Opening and closure of faceted pits in thick GaN

A pit in a growing c-plane layer is bounded by facets inclined at an angle A to the basal plane. If the c-plane advances at normal speed v_c and the facets at normal speed v_f, the width w of the pit opening changes as

dw/dt = 2 (v_c cos A − v_f) / sin A.

At constant speeds the pit closes if and only if v_f > v_c cos A. This page derives both statements, obtains A for {10-11} facets, and ends with a pit in a layer growing at 100 µm/h.

1. Conventions

The z axis is the growth direction, normal to the c-plane and pointing into the gas. The x axis lies in the basal plane, perpendicular to the upper edge of one facet, with x = 0 on the pit axis. The c-plane surface is at z = 0 when t = 0.

The upper edge of a facet, where it meets the c-plane surface, is called the rim. The half-width b is the distance from the pit axis to the rim along x. The width is w = 2b, so for a hexagonal pit w is the distance between opposite parallel sides of the opening. Starting values carry the index 0.

A is the angle between a facet and the basal plane, with 0 < A < π/2. A normal speed is the distance a face advances per unit time, measured perpendicular to that face. The speed ratio is r = v_f/v_c.

In the symbol {10-11} the four indices are 1, 0, −1 and 1. Braces denote the whole family of equivalent planes.

2. Premises

(a) The c-plane surface and the facets stay flat, and each keeps its orientation.

(b) Each face has one normal speed over its whole area. The six facets of a hexagonal pit share the speed v_f. Gas supply and surface chemistry enter through v_c and v_f alone.

(c) No further face appears at the rim or at the bottom of the pit. Section 7 replaces the second half of this premise.

(d) The pit is isolated, and its bottom lies inside the layer.

(e) Deposited solid neither dissolves nor moves, so v_c > 0 and v_f ≥ 0.

Except in section 6, the speeds are constant in time.

3. Motion of the rim

Take the facet on the right-hand side of the pit. Its surface rises with increasing x at slope tan A. At t = 0 it passes through the rim at x = b₀, z = 0, so it obeys

z = (x − b₀) tan A.

Multiplying by cos A and collecting terms gives

−x sin A + z cos A = −b₀ sin A.

The left side is the scalar product of the position (x, z) with the vector n = (−sin A, cos A). This vector has unit length. It points upward and toward the pit axis, which is the direction from the solid into the gas. The right side is therefore the signed distance of the facet plane from the origin, counted along n.

Growth moves the facet along n at speed v_f. Its orientation is fixed, so only this distance changes:

−x sin A + z cos A = −b₀ sin A + v_f t.   (1)

The c-plane surface moves along z at speed v_c:

z = v_c t.   (2)

The rim belongs to both planes. Inserting (2) into (1) gives

−x sin A + v_c t cos A = −b₀ sin A + v_f t.

Solving for x gives the half-width at time t:

b(t) = b₀ + (v_c cos A − v_f) t / sin A.   (3)

The opposite facet is the mirror image, so its rim lies at x = −b(t). With w = 2b, differentiation yields

dw/dt = 2 (v_c cos A − v_f) / sin A.   (4)

The two terms have separate geometrical meanings. If the facet stood still, raising the c-plane surface by v_c dt would shift its intersection with the facet outward by v_c dt / tan A. If the c-plane surface stood still, advancing the facet by v_f dt would shift the intersection inward by v_f dt / sin A. Their difference is db, and twice that difference reproduces (4).

For a hexagonal pit, (3) applies to each of the six sides. If all sides start at the same distance b₀ from the axis, they remain at equal distances, and the opening stays a regular hexagon. Its corner-to-corner width is 2w/√3, so that width changes at 2/√3 times the rate in (4).

4. Condition for closure

Since sin A > 0, the sign of dw/dt is the sign of v_c cos A − v_f. There are three cases.

• v_f < v_c cos A: the width increases and the pit opens.

• v_f = v_c cos A: the width stays constant.

• v_f > v_c cos A: the width decreases at a constant rate and reaches zero after a finite time.

Closure therefore requires v_f > v_c cos A, and this inequality is also sufficient under the premises. In terms of the speed ratio it reads r > cos A.

Because cos A < 1, a facet may grow more slowly than the c-plane, measured along the respective normals, and still close the pit. The vertical motion explains this. At fixed x, equation (1) gives dz/dt = v_f / cos A. The facet surface rises vertically faster than its normal speed, and the pit closes when this vertical speed exceeds v_c.

The closing time follows from setting w₀ + (dw/dt) t = 0:

t_c = w₀ sin A / [2 (v_f − v_c cos A)].   (5)

The c-plane thickness grown during this time is H_c = v_c t_c. Dividing numerator and denominator by v_c gives

H_c = w₀ sin A / [2 (r − cos A)].   (6)

Thus H_c is proportional to the starting width. At fixed r it does not depend on the absolute growth rate. Doubling both speeds halves t_c and leaves H_c unchanged.

Differentiating (6) with respect to r gives dH_c/dr = −H_c/(r − cos A). Hence a small relative change δ in r changes H_c by the relative amount

δH_c/H_c = −[r/(r − cos A)] δ   (7)

to first order in δ. The factor in brackets grows without bound as r approaches cos A from above.

5. Two checks

Check by depth. The facets on the two sides meet on the pit axis. Setting x = 0 in (1) gives the height of the bottom:

z_bottom = −b₀ tan A + v_f t / cos A.

The depth d is the c-plane height minus this height:

d(t) = b₀ tan A + (v_c − v_f / cos A) t.   (8)

A pointed pit has d = (w/2) tan A. Therefore

dw/dt = (2/tan A) (v_c − v_f / cos A) = 2 (v_c cos A − v_f) / sin A,

in agreement with (4). Depth and width reach zero together.

Check by volume. The opening of a regular hexagonal pit has area

S = (√3/2) w².

At height y above the bottom, the horizontal section is a hexagon of width 2y/tan A. Integrating its area from y = 0 to y = (w/2) tan A gives the empty volume below the c-plane surface:

V = w³ tan A / (4√3).   (9)

During dt, the rise of the c-plane surface adds the volume S v_c dt to the pit. The shift of the rim during dt contributes at second order and drops out of the derivative. The facets together fill F v_f dt, where F is their total area. Projected onto the basal plane, the facets cover the opening once, so F cos A = S. The volume balance is

dV/dt = S (v_c − v_f / cos A).   (10)

Differentiating (9) gives dV/dt = (√3/4) w² tan A · dw/dt. Equating this with (10) and dividing by (√3/4) w² tan A gives

dw/dt = (2/tan A) (v_c − v_f / cos A),

which is (4) again. This route uses areas and volumes instead of the path of the rim.

Two limits also follow. For stationary facets, v_f = 0, equation (4) gives dw/dt = 2 v_c / tan A. Since v_f ≥ 0, this is the largest opening rate allowed by the premises. For equal normal speeds, v_f = v_c, it gives

dw/dt = −2 v_c (1 − cos A)/sin A = −2 v_c tan(A/2),

so the pit closes for every A in the stated range.

6. Changing growth conditions

Now let v_c and v_f depend on time while the facet orientation stays fixed. During each short interval the argument of section 3 holds, so (4) holds at each instant. Define the thicknesses deposited along the two normals:

H = ∫ v_c dt,   L = ∫ v_f dt,

with both integrals running from 0 to t. Integrating (4) gives

w = w₀ + 2 (H cos A − L) / sin A.   (11)

While the pit remains open, its width depends on the growth history through H and L alone. Two growth stages can be exchanged without changing the final width, provided that the width stays positive throughout both sequences.

The pit closes when w first reaches zero, which requires

L = H cos A + (w₀/2) sin A.   (12)

Since w₀ sin A > 0, closure requires L > H cos A. Dividing by the elapsed time turns this into a condition on time averages: the mean of v_f must exceed the mean of v_c times cos A. A stage in which the pit opens is therefore compatible with later closure.

Equation (11) can also be read backwards. Suppose r is constant and the width changes by Δw while the c-plane thickness grows by ΔH. Then L = rΔH over that interval, and

r = cos A − (sin A/2) Δw/ΔH.   (13)

Two widths and the thickness grown between them therefore determine the speed ratio without a clock.

The rim also leaves a boundary inside the solid. At each instant, material outside the rim is deposited on the c-plane and material inside it on a facet. In the x–z section this boundary follows the rim. With constant r, dividing db/dt by v_c gives its angle θ from the growth axis, counted positive when the boundary leans away from the pit axis:

tan θ = (cos A − r) / sin A.   (14)

The boundary leans outward for an opening pit, runs parallel to the growth axis at the threshold, and leans inward for a closing pit.

7. Pits with a flat floor

Suppose the pit has a flat floor parallel to the c-plane, at depth D below the surface, and suppose that the floor also grows at speed v_c. This replaces the premise that the facets meet at the bottom. The floor is at

z = −D + v_c t.

Inserting this height into (1) gives the half-width of the floor:

x_floor = b(t) − D / tan A.   (15)

While the floor exists, D is constant because floor and surface rise together. The floor and the opening therefore change width at the same rate, given by (4).

For v_f > v_c cos A, the floor shrinks until its width is zero. The pit is then pointed, and its opening continues to shrink at the rate in (4). The total closing time is still (5), with w₀ the starting width of the opening.

For v_f < v_c cos A, a floor widens along with the opening, and the depth stays at D. A pointed pit in this regime deepens according to (8) as long as no floor forms. If a small floor of speed v_c forms at its bottom, the deepening stops at the depth reached, while the opening continues to widen. The width law is the same in both cases, but the depth law is different.

8. Opposite facets with different speeds

Consider a long trench with two facets, both inclined at A. Let the right facet have normal speed v₁ and the left facet v₂. This replaces the equal-speed premise in (b). Applying the construction of section 3 to each side gives

dx_right/dt = (v_c cos A − v₁) / sin A,

dx_left/dt = −(v_c cos A − v₂) / sin A.

Subtracting the second line from the first gives

dw/dt = (2 v_c cos A − v₁ − v₂) / sin A.   (16)

This is (4) with v_f replaced by the mean (v₁ + v₂)/2. The trench can close even if one facet is below the threshold, provided that the mean is above it. Half the sum of the two lines gives the sideways speed of the centre of the opening, (v₂ − v₁)/(2 sin A). The centre moves away from the side with the faster facet.

9. Inclination of the {10-11} facets

Let a be the basal lattice constant and c the lattice constant along the growth axis. The basal vectors a₁ and a₂ have length a and enclose an angle of 2π/3. The plane with indices 1, 0, −1, 1 cuts the first basal axis at a₁, runs parallel to a₂, and cuts the vertical axis at height c.

Its trace in the basal plane is the line through the tip of a₁ parallel to a₂. The distance from the origin to this line is

a sin(2π/3) = (√3/2) a.

Moving horizontally from the trace to the vertical axis covers this distance, while the height along the plane changes by c. The inclination is therefore

tan A = c / [(√3/2) a] = 2c / (√3 a).   (17)

The six-fold screw axis of wurtzite GaN carries this plane into six planes with the same inclination. These are the six sides of the pit.

For the numerical example, the axial ratio c/a is assumed to be the ideal one. This means that an atom has equal distances to its nearest neighbours of the same element within its own layer and in the next layer. Within the layer the distance is a. Between layers the horizontal offset is a/√3 and the vertical offset is c/2. Equating squared distances gives

a²/3 + c²/4 = a²,

so c/a = √(8/3). Equation (17) then gives A = 62.1 degrees, with cos A = 0.469 and sin A = 0.883.

10. Numerical illustration

A c-plane GaN layer grows at v_c = 100 µm/h. It contains a pointed hexagonal pit with {10-11} facets and a starting width w₀ = 50 µm. The facet speed is an assumed parameter, v_f = 60 µm/h. Together with the assumed ideal axial ratio, this makes the following results those of a model GaN layer.

The threshold facet speed is

v_c cos A = 46.9 µm/h.

The assumed facet speed is above this threshold, so the pit closes, although the facets grow more slowly than the c-plane. Equation (4) gives

dw/dt = −29.8 µm/h,

where the negative sign denotes a shrinking opening. From (5), the closing time is

t_c = 1.68 h.

The c-plane thickness grown until closure is

H_c = v_c t_c = 168 µm.

The depth provides a check on these values. Initially the pit is (w₀/2) tan A = 47.1 µm deep. By the closing time its bottom has risen by v_f t_c / cos A = 215 µm, which equals the starting depth plus H_c.

Finally, the factor r/(r − cos A) in (7) is 4.56. At fixed v_c, a small relative increase δ in the facet speed therefore reduces the thickness needed for closure by the relative amount 4.56 δ, to first order.

Equation (6), solved for v_f, gives the facet speed that closes a pit within a chosen c-plane thickness; it is plotted for three starting widths at v_c = 100 µm/h and A = 62.1 degrees. A wider pit needs faster facets to close within the same thickness, but all three curves approach the same threshold of 46.9 µm/h. Close to it the curves are nearly flat, so a small change in facet speed there changes the required thickness greatly.

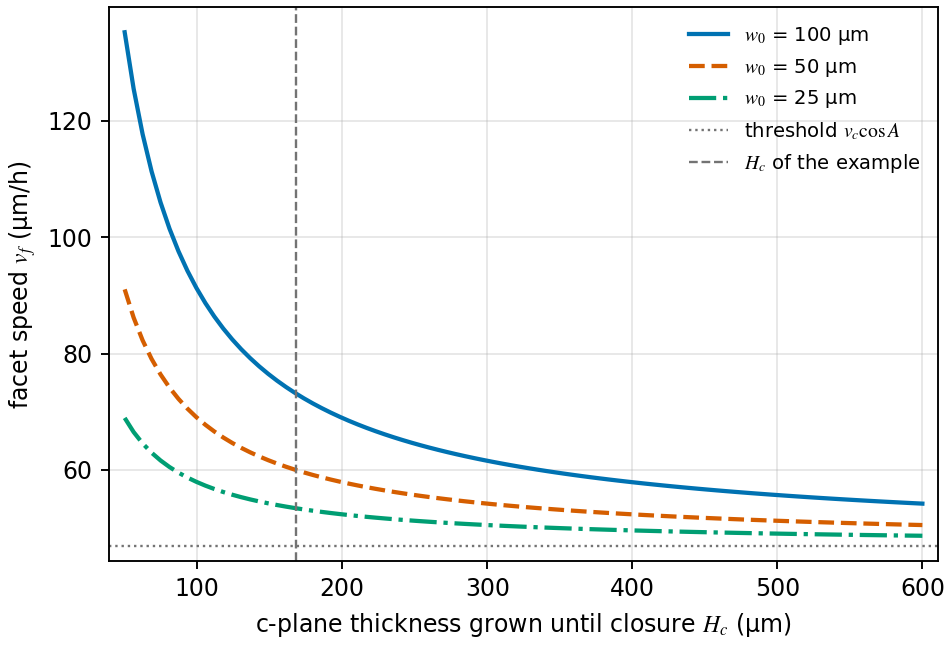

